"Make a GaAs well thin enough and its L valleys come down to meet Γ, because the light Γ electron is pushed up fastest." This holds for at most one L valley in four: the one whose long, heavy axis lies close to the well normal, as on a (111) surface. The curves show the L–Γ separation from an effective-mass calculation with oxide-like barriers. Here $\theta$ is the angle between axis and normal. Compare how far the thick dark curve and the green one move between the right edge and the left.

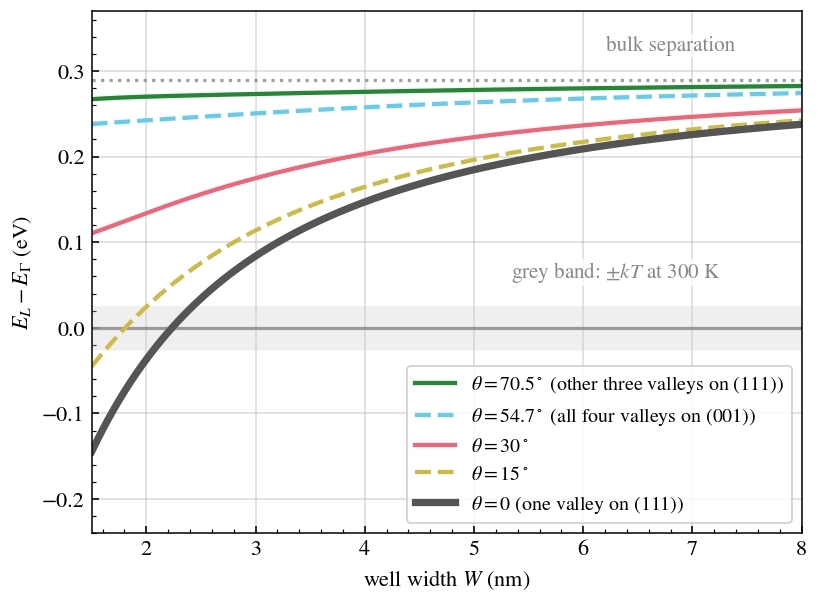

The dark curve falls by about 0.38 eV, some 15 times the thermal energy $kT$. The green curve's entire change would fit within half the height of the grey band. Those three valleys present a mass of only 0.084 free-electron masses along the normal, close to Γ's 0.067, so they rise almost in step with Γ. The dark curve's valley presents 1.9 and hardly rises.

Tilt therefore matters little in wide wells: at 8 nm, dark and green differ by less than $2kT$. At 1.5 nm they are about 0.4 eV apart. Where the dark curve meets zero, the well is only about seven atomic bilayers thick, so take that width as an estimate. The model also leaves out Γ–L mixing, which would push the levels apart there.